## Problem: how much faster does CH₄ break a bond than CD₄ on Ni(111)?

A methane molecule adsorbed on Ni(111) loses one hydrogen atom to the surface at 600 K. Find the ratio $k_H/k_D$ of the first-order rate constants for CH₄ and CD₄ from the zero-point energy of the breaking bond.

**Data.** The C–H stretch has an assumed wavenumber $\tilde\nu_H$ = 3000 cm⁻¹. The masses are 12 amu (C), 1.008 amu (H) and 2.014 amu (D).

**Model.**

- Transition-state theory holds, and both isotopologues share one potential energy surface with classical barrier $V$.
- The breaking bond is a harmonic two-body oscillator of carbon and H or D. Its stretch becomes the reaction coordinate.
- All other modes, including motions of the whole molecule against the surface, keep their partition functions between reactant and transition state.
- The transmission coefficient is the same for both isotopologues.

## Solution

### Step 1. What survives in the rate constant?

*Predict: which partition function fails to cancel?*

It is that of the reactant's stretch, $q_i$, because the transition state has no such vibration. With $i$ = H or D,

$$k_i = g\,\frac{k_BT}{h}\,\frac{1}{q_i}\,e^{-V/k_BT}.$$

Here $g$ contains the number of equivalent bonds and the transmission coefficient, both equal for the two molecules. Therefore $k_H/k_D = q_D/q_H$.

### Step 2. Keep the ground level

The levels $(n+\tfrac12)h\nu_i$, measured from the well's minimum, give

$$q_i=\sum_{n=0}^{\infty}e^{-(n+1/2)h\nu_i/k_BT}=\frac{e^{-h\nu_i/2k_BT}}{1-e^{-h\nu_i/k_BT}}.$$

*Predict: what remains if the stretch stays in its ground level?*

The denominator becomes 1, and the ratio is

$$\frac{k_H}{k_D}\approx\exp\!\left[\frac{h(\nu_H-\nu_D)}{2k_BT}\right].$$

### Step 3. Find the deuterium frequency

*Predict: does the force constant $f$ change with the isotope?*

It does not, since the potential energy surface is shared. From $\nu_i=\frac{1}{2\pi}\sqrt{f/\mu_i}$ and $\mu_i=m_Cm_i/(m_C+m_i)$,

$$\frac{\nu_D}{\nu_H}=\sqrt{\frac{\mu_H}{\mu_D}},$$

which equals 0.7343. With $\nu_i=c\tilde\nu_i$, the zero-point energy is $\tfrac12hc\tilde\nu_i$:

| Bond | $\mu_i$ (amu) | $\tilde\nu_i$ (cm⁻¹) | $\tfrac12hc\tilde\nu_i$ (meV) |
|---|---|---|---|
| C–H | 0.9299 | 3000 | 186.0 |
| C–D | 1.725 | 2203 | 136.6 |

### Step 4. Insert the temperature

*Predict: which molecule has the higher barrier, measured from its ground level?*

CD₄ does, because its stretch starts lower in the same well. The difference is 49.4 meV, while $k_BT$ = 51.7 meV. The exponent is their quotient, 0.956, a pure number. Hence

$$\frac{k_H}{k_D}\approx$$

**2.60**

### Step 5. Check the ground-level step

*Predict: do excited levels raise or lower this ratio?*

The full sums of Step 2 multiply it by

$$\frac{1-e^{-h\nu_H/k_BT}}{1-e^{-h\nu_D/k_BT}}.$$

This factor exceeds 1 because $\nu_H>\nu_D$. It raises the ratio by 0.44 %, to 2.61.

Temperature is varied in the plot of $k_H/k_D$, with $\tilde\nu_H$ = 3000 cm⁻¹ and the masses held fixed. Both curves fall as $T$ rises. They nearly coincide at 600 K, but towards the hot end the full sums lie visibly above the ground-level result.

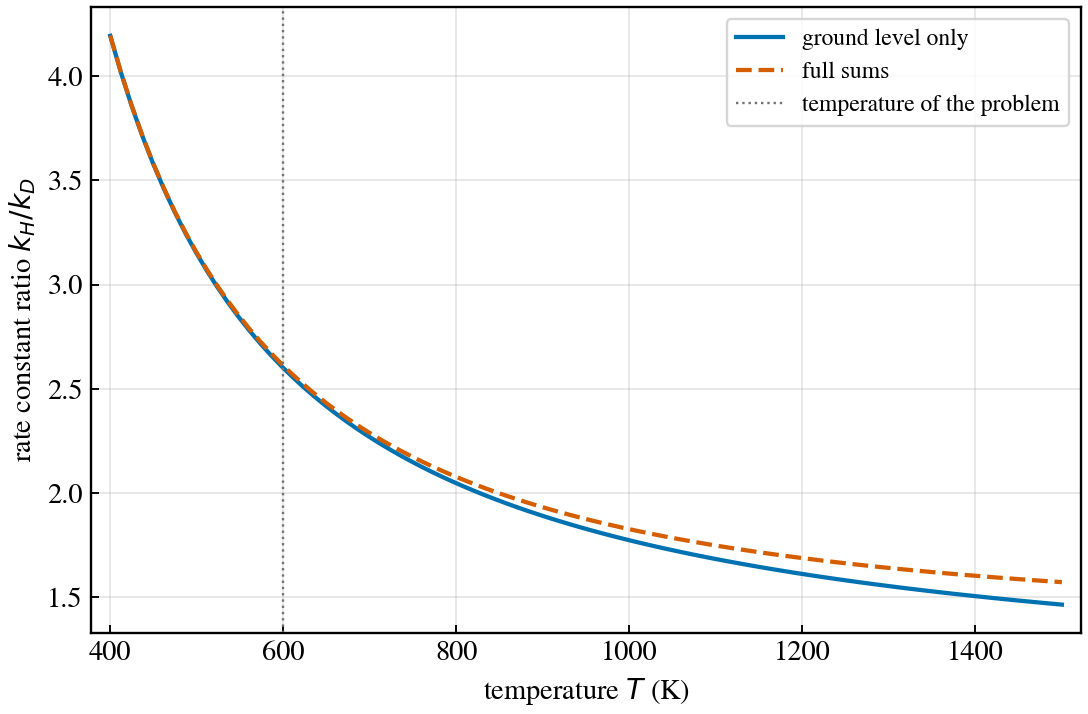

**Answer.** With the stretch kept in its ground level, CH₄ in this model breaks its bond 2.60 times as fast as CD₄ at 600 K. The value rests on the assumed stretching wavenumber. The barrier $V$ cancels.